Polarisation-induced bending of an ionic bridge

1. The model

An ionic bridge A–B–A, or a triatomic A₂B of the same geometry, consists of a central ion B and two identical outer ions A. We seek its energy as a function of the angle θ at B, and from that the angle of least energy. Five premises define the model.

(i) Each outer ion is an unpolarisable point charge q ≠ 0. The direct interaction of the two outer ions is their Coulomb repulsion.

(ii) Both outer ions are held at the same fixed distance r from the nucleus of B. The angle θ is free to vary in the range 0 < θ ≤ π, with θ = π for the straight bridge.

(iii) The unpolarised central ion is spherical. Its interaction with each outer ion, electrostatic and short-range parts together, is a pair energy V(r) that depends on the distance alone.

(iv) The central ion has one internal degree of freedom, a dipole moment p, whose creation costs the energy p²/(2α) with α > 0. The dipole is spread over the ion with a fixed profile: the polarisation density at position X from the nucleus is P(X) = p w(|X|), where w is non-negative, spherically symmetric and normalised to ∫ w d³X = 1.

(v) No other charges act on the three ions. The nuclei are classical particles at rest, and at each angle p takes the value that minimises the total energy.

Gaussian units are used, so that two charges q at distance d have the energy q²/d and α has the dimension of a volume. To pass to SI units, replace q² by q²/(4πε₀) in every energy and force from which the dipole and the field have been eliminated; the SI polarisability is 4πε₀α. Angles in derivatives and expansions are in radians.

Place the nucleus of B at the origin and the outer ions in the xz plane, with the z axis along the bisector of the angle and pointing towards them. With the abbreviations

s = sin(θ/2), c = cos(θ/2),

the position vectors of the outer ions are

R₊ = r(s, 0, c), R₋ = r(−s, 0, c). (1)

As θ rises from 0 to π, s rises monotonically from 0 to 1, so either variable specifies the shape.

2. The bridge without polarisation

By (1) the outer ions are a distance 2rs apart. Their Coulomb energy is

E_C = q²/(2rs). (2)

Each of the two bonds contributes V(r). By premises (ii) and (iii) their sum does not depend on θ, and we remove it by the choice of the energy zero. The net charge of the central ion enters through V(r), and it therefore drops out of the problem together with this constant.

Since ds/dθ = c/2, the derivative of (2) is dE_C/dθ = −q²c/(4rs²), which is negative throughout 0 < θ < π. With p held at zero, the energy falls steadily as the angle opens, and the bridge is straight. Any bending in this model must come from the dipole.

3. The field at the central ion and its damping

Let φ_A be the electrostatic potential of the outer charges and F = −∇φ_A their field. The polarisation density carries the bound charge density −∇·P, whose energy in this potential is U = −∫ φ_A ∇·P d³X. An integration by parts, with w vanishing at infinity, turns this into −∫ P·F d³X. Inserting the form of P from premise (iv) gives

U = −p·F_eff, F_eff = ∫ w(|X|) F(X) d³X. (3)

The dipole thus couples to the field averaged over the profile w.

Consider first one charge q at a position R with |R| = r. Its field is q(X − R)/|X − R|³, and its contribution to F_eff is

−q ∫ w(|X|) (R − X)/|R − X|³ d³X.

The integral is the electric field that a spherical cloud of density w and unit total charge would produce at the point R. By Gauss's law that field is radial and equals the field of the enclosed part of the cloud placed at the origin. Hence

F_eff (one charge) = −g q R/r³, (4)

g = 4π ∫₀^r w(u) u² du. (5)

The field of the same charge at the nucleus is −qR/r³, so g is the factor by which the field is damped. It is the fraction of the profile lying inside the radius r, and premise (iv) confines it to 0 ≤ g ≤ 1. A point dipole has g = 1. Because g depends on the distance of the charge and not on its direction, it has the same value for both outer ions and remains constant when θ changes.

Fields add linearly, and (1) gives R₊ + R₋ = 2rc ẑ, where ẑ is the unit vector along z. The two charges together therefore produce

F_eff = −(2gqc/r²) ẑ. (6)

The components along x cancel and those along the bisector add. In the straight bridge c = 0 and the effective field vanishes. In a bent bridge with q > 0 it points along the bisector, away from the outer ions.

A definite profile turns (5) into a formula for g. Choose the exponential

w(u) = b³ exp(−bu)/(8π),

with an inverse decay length b > 0; it is normalised because ∫₀^∞ u² exp(−bu) du = 2/b³. With ξ = br and the variable v = bu, equation (5) becomes g = ½ ∫₀^ξ v² exp(−v) dv, and two integrations by parts give

g = 1 − exp(−ξ)(1 + ξ + ξ²/2). (7)

Its derivative, dg/dξ = ½ ξ² exp(−ξ), is positive, so g rises from 0 at ξ = 0 towards 1 at large ξ. The derivation below holds for any profile with g > 0, except where (7) is named.

4. Eliminating the induced dipole

The energy at a given angle and a given dipole is the sum of the Coulomb repulsion (2), the cost of creating the dipole and the coupling (3):

W(θ, p) = q²/(2rs) + p²/(2α) − p·F_eff. (8)

Completing the square in p gives

W(θ, p) = q²/(2rs) + |p − αF_eff|²/(2α) − ½ α |F_eff|². (9)

Since α > 0, the middle term is non-negative, and it vanishes for the single value

p = αF_eff = −(2αgqc/r²) ẑ. (10)

This is the dipole required by premise (v). In a uniform field the average in (3) equals the field itself, so the relation p = αF_eff identifies α as the polarisability volume of the central ion.

At the minimum the coupling term of (8) equals −α|F_eff|², and the cost of creating the dipole returns half of this amount. What remains is the induction energy −½α|F_eff|², the last term of (9). By (6), |F_eff|² = 4g²q²c²/r⁴, and the energy of the bridge is

E(θ) = q²/(2r sin(θ/2)) − 2αg²q² cos²(θ/2)/r⁴. (11)

The first term is least for the straight bridge. The second is zero there and becomes more negative as the angle closes.

The identity 2cos²(θ/2) = 1 + cos θ splits the induction energy into two parts:

E_ind = −αg²q²/r⁴ − (αg²q²/r⁴) cos θ. (12)

By (4), a single outer charge would give the induction energy −αg²q²/(2r⁴). The first part of (12) is the sum of two such pair terms and is independent of the angle. The second part is the cross term in the square of the summed fields. It vanishes if any one of the three ions is removed, so it is a three-body energy, and it carries the whole angular dependence of E_ind. At θ = π it cancels the two pair terms.

Define an energy scale and a dimensionless coupling by

E₀ = q²/(2r), λ = 8αg²/r³. (13)

E₀ is the repulsion of the outer ions in the straight bridge. The coefficient of c² in (11) is 2αg²q²/r⁴ = λE₀/2, and with c² = 1 − s² the energy becomes

E = E₀ f(s), f(s) = 1/s − (λ/2)(1 − s²). (14)

Both terms of (11) are proportional to q². The charge therefore sets the scale of the energy, while the shape of the curve, and with it the angle of least energy, is fixed by the one number λ.

5. Stability of the straight bridge

Let δ = π − θ be the deviation from the straight form; negative δ describes the mirror-image bend in the same plane. Then s = cos(δ/2) and c = sin(δ/2), and the two functions in (14) have the Taylor series

1/cos(δ/2) = 1 + δ²/8 + 5δ⁴/384 + O(δ⁶),

sin²(δ/2) = δ²/4 − δ⁴/48 + O(δ⁶).

Subtracting λ/2 times the second from the first gives

E/E₀ = 1 + (1 − λ)δ²/8 + (5 + 4λ)δ⁴/384 + O(δ⁶). (15)

The repulsion rises as δ². The effective field grows in proportion to δ, so the induction energy falls as δ². The two effects are of the same order, and their coefficients decide the stability. The bending stiffness of the straight bridge, defined as d²E/dθ² at θ = π, is

K_lin = E₀(1 − λ)/4 = q²/(8r) − αg²q²/r⁴. (16)

For λ < 1 it is positive and the straight bridge is a local minimum. For λ = 1 it is zero, and the positive quartic term of (15) keeps the straight bridge a minimum. For λ > 1 it is negative, and any sufficiently small bend lowers the energy. The condition for bending is therefore λ > 1, that is,

αg² > r³/8. (17)

The same condition follows without eliminating the dipole first. Insert (6) into (8), take p along z, and expand to second order in δ and the component p_z:

W = E₀ + E₀δ²/8 + p_z²/(2α) + gq p_z δ/r² + higher orders.

The matrix of second derivatives with respect to δ and p_z has the diagonal elements E₀/4 and 1/α and the off-diagonal element gq/r². Its determinant is

E₀/(4α) − g²q²/r⁴ = E₀(1 − λ)/(4α). (18)

Both diagonal elements are positive, so bending at zero dipole costs energy, and so does polarising the ion in the straight bridge. When λ > 1 the determinant is negative and the quadratic form is indefinite. The direction in which the energy falls is then a combined one, in which the bridge bends and the ion polarises together.

6. The equilibrium angle

The expansion (15) describes the neighbourhood of θ = π. To find the minimum over the whole range, differentiate (14). Since df/ds = −1/s² + λs and ds/dθ = c/2,

dE/dθ = ½ E₀ c (λs³ − 1)/s². (19)

The factor c vanishes at θ = π, so the straight bridge is a stationary point for every λ. For 0 < θ < π both c and s are positive, and dE/dθ has the sign of λs³ − 1. This expression increases monotonically with θ, from −1 as θ tends to 0 to λ − 1 at θ = π. There are two cases.

If λ ≤ 1, then λs³ − 1 is negative throughout 0 < θ < π. The energy decreases all the way to θ = π, and the straight bridge is the global minimum.

If λ > 1, then λs³ − 1 passes through zero once, at s₀ = λ^(−1/3) < 1. The energy decreases up to this point and increases beyond it. The global minimum lies at the angle θ₀ given by

sin³(θ₀/2) = 1/λ = r³/(8αg²), (20)

or θ₀ = 2 arcsin(λ^(−1/3)), and the straight bridge is a local maximum with respect to θ.

In neither case is there a second minimum in 0 < θ ≤ π. The local criterion (17) is thus both necessary and sufficient for a bent equilibrium, and a metastable straight bridge cannot coexist with a bent one. The angle θ₀ decreases continuously from π as λ rises above 1, and it passes through a right angle at λ = 2√2, where s₀ = 1/√2. It stays positive for every finite λ, because the repulsion in (14) diverges as s tends to 0 while the induction energy is bounded below by −λE₀/2.

7. The balance of forces

Equation (20) can also be obtained from the forces on an outer ion. Radial forces are taken up by the constraint of premise (ii), so equilibrium requires the tangential force to vanish. Let the ion at R₊ move on the circle r(sin ψ, 0, cos ψ), where ψ is measured from the z axis. At its actual position, ψ = θ/2, the unit tangent in the direction that opens the bridge is t = (c, 0, −s).

The other outer ion pushes it along +x with a force q²/(2rs)². The projection on t is

T_C = q²c/(4r²s²).

The force from the dipole follows from (3) and (4). The coupling energy of the dipole with a charge at R is gq p·R/r³, which on the circle equals gq p_z cos ψ/r². The tangential force is −1/r times the derivative of this energy with respect to ψ at fixed p, namely gq p_z sin ψ/r³. Setting ψ = θ/2 and taking p_z from (10) gives

T_p = −2αg²q² sc/r⁵.

For 0 < θ < π this force is negative for either sign of q: the dipole draws the outer ions towards each other. The total tangential force is

T = T_C + T_p = q²c (1 − λs³)/(4r²s²). (21)

It vanishes for c = 0 and for λs³ = 1, which are the stationary points found above.

When the angle opens by dθ, each outer ion moves through r dθ/2, and the work done on the two ions is T r dθ. Comparison of (21) with (19) confirms that T r = −dE/dθ. The force was evaluated at fixed p, whereas E contains the change of p with the angle. The two agree because the chain rule gives dE/dθ = ∂W/∂θ + (∂W/∂p)·(dp/dθ), and ∂W/∂p vanishes at the dipole (10).

8. Properties of the bent bridge

Take λ > 1 and write τ = λ^(1/3), so that s₀ = 1/τ and cos²(θ₀/2) = 1 − 1/τ². Relative to the straight bridge, the two terms of (14) change by

ΔE_C = E₀(τ − 1), ΔE_ind = −(E₀/2)(τ³ − τ). (22)

The energy needed to straighten the bridge at fixed r is ΔE = E(π) − E(θ₀) = −ΔE_C − ΔE_ind. Collecting terms gives (E₀/2)(τ³ − 3τ + 2), and the cubic has a double root at τ = 1:

ΔE = (E₀/2)(τ − 1)²(τ + 2). (23)

Since E rises monotonically from θ₀ to π, this is also the barrier for passing through the straight form to the mirror-image minimum in the same plane.

The stiffness at the minimum follows from the chain rule,

d²E/dθ² = E₀[(d²f/ds²)(ds/dθ)² + (df/ds)(d²s/dθ²)].

At s₀ the second term vanishes because df/ds = 0. In the first, d²f/ds² = 2/s₀³ + λ = 3λ and (ds/dθ)² = (1 − 1/τ²)/4. Therefore

K = (3E₀/4)(λ − λ^(1/3)), (24)

which is positive for λ > 1. To second order about the minimum the energy is E(θ₀) + ½K(θ − θ₀)². The model thus generates a harmonic angle term whose rest angle and force constant are both determined by q, r and αg².

The magnitude of the equilibrium dipole follows from (10) on substituting α = λr³/(8g²):

p₀ = (|q|rλ/(4g)) √(1 − λ^(−2/3)). (25)

This expression has the same form in Gaussian and SI units. The energy (11) contains α and g through the product αg², so two ions with equal αg² give the same θ₀, ΔE and K at given q and r. Their dipoles differ if their damping factors do, since at fixed λ equation (25) is proportional to 1/g.

Close to the threshold put λ = 1 + η with η small and positive. Equation (20) reads cos(δ₀/2) = (1 + η)^(−1/3), where δ₀ = π − θ₀, and its leading terms give δ₀²/8 = η/3. With τ − 1 = η/3 to first order, equations (23) and (24) reduce in the same way, and to leading order in η

δ₀ = √(8η/3), ΔE = E₀η²/6, K = E₀η/2. (26)

The bend sets in continuously, as the square root of the excess coupling. By (16) and (26), the stiffness tends to zero as the threshold is approached from either side.

The response of the angle to the parameters follows from the logarithm of (20), ln sin(θ₀/2) = −(1/3) ln λ. Its differential is ½ cot(θ₀/2) dθ₀ = −(1/3) d ln λ, and with the definition (13) of λ,

dθ₀ = −(2/3) tan(θ₀/2) (d ln α + 2 d ln g − 3 d ln r). (27)

A larger polarisability or a larger g closes the angle, and a larger r at fixed α and g opens it. The factor tan(θ₀/2) diverges at the threshold, where the angle is correspondingly sensitive to each parameter.

If g follows (7) at fixed b, a change of r alters g as well. The derivative given after (7) yields 2 d ln g/d ln r = ξ³ exp(−ξ)/g, so that at fixed α and b

dθ₀/d ln r = (2/3) tan(θ₀/2) [3 − ξ³ exp(−ξ)/g]. (28)

The second term in the bracket opposes the first, because a more distant charge encloses more of the profile and its field is less damped.

Equations (11), (17) and (20) are the main results. They hold under premises (i) to (v): unpolarisable outer point charges with Coulomb repulsion, equal and fixed bond lengths, spherical pair interactions with the centre, a linear dipole response of fixed profile, and an isolated bridge with classical nuclei.

9. Numerical illustration: an Si–O–Si bridge

Represent an Si–O–Si bridge of silica by three ions obeying premises (i) to (v), with oxygen at the centre and the given bond length r = 1.61 Å. Take an assumed oxygen polarisability volume α = 2 Å³, an assumed exponential profile with b = 1.8 Å⁻¹, and an assumed silicon charge q = 2e, where e is the elementary charge. The results rest on these assumed parameters and are properties of the model bridge, not of the material.

The reduced distance is ξ = br = 2.90, and (7) gives the damping factor g = 0.554. The two sides of the criterion (17) are

αg² = 0.613 Å³, r³/8 = 0.522 Å³.

The first exceeds the second, with λ = 1.175, so the bridge bends. Equation (20) gives sin(θ₀/2) = 0.9477 and

θ₀ = 142.8°.

With e²/(4πε₀) = 14.40 eV Å, the energy scale is E₀ = 17.89 eV. The table lists the changes in the two terms of (11), and in their sum, relative to the straight bridge.

θ (degrees) | Coulomb (eV) | induction (eV) | sum (eV)
170 | 0.068 | -0.080 | -0.011
160 | 0.276 | -0.317 | -0.041
150 | 0.631 | -0.704 | -0.073
142.8 | 0.987 | -1.070 | -0.083
130 | 1.849 | -1.877 | -0.028
120 | 2.767 | -2.627 | 0.140

At θ₀ the induction energy outweighs the added repulsion by the straightening energy (23), ΔE = 83.2 meV, which is less than a tenth of either contribution in magnitude. The stiffness (16) of the straight bridge is −0.782 eV/rad², and the stiffness (24) at the minimum is K = 1.61 eV/rad². By (25) the oxygen ion carries the dipole p₀ = 0.545 e Å, or 2.62 D, directed along the bisector away from the silicon ions.

To first order, (27) shows that an increase of α by one per cent closes the angle by 1.13°. An increase of r by one per cent opens it by 3.40° if g is held fixed, and by 0.653° if g follows (7), as in (28).

At the given r and the assumed α, the threshold (17) lies at g = √(r³/(8α)) = 0.511, and for this or any smaller g the model bridge is straight. A point dipole, with g = 1, would give λ = 3.83 and close the angle to 79.4°, less than a right angle. The damping factor g = 0.554 lies between these two values and places the minimum of the model bridge at 142.8°.

A sharp corner marks the threshold (17) in each curve of the equilibrium angle against $g$: the bridge stays straight up to that point and then bends with the square-root onset of (26). The curves are drawn at r = 1.61 Å for the assumed α = 2 Å³ and for half and three halves of that value, and a larger polarisability moves the corner to smaller $g$. The model bridge, at the crossing of the two marked lines, lies on the steep part just beyond its threshold, which is why its angle is so sensitive to the parameters.

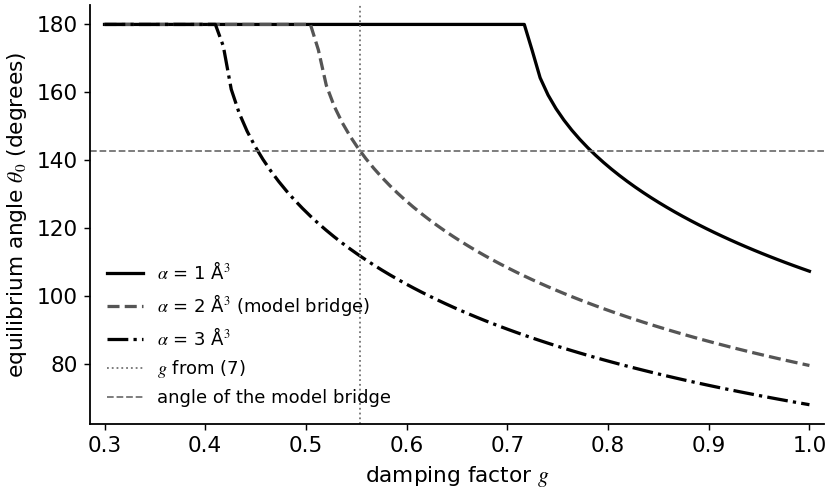

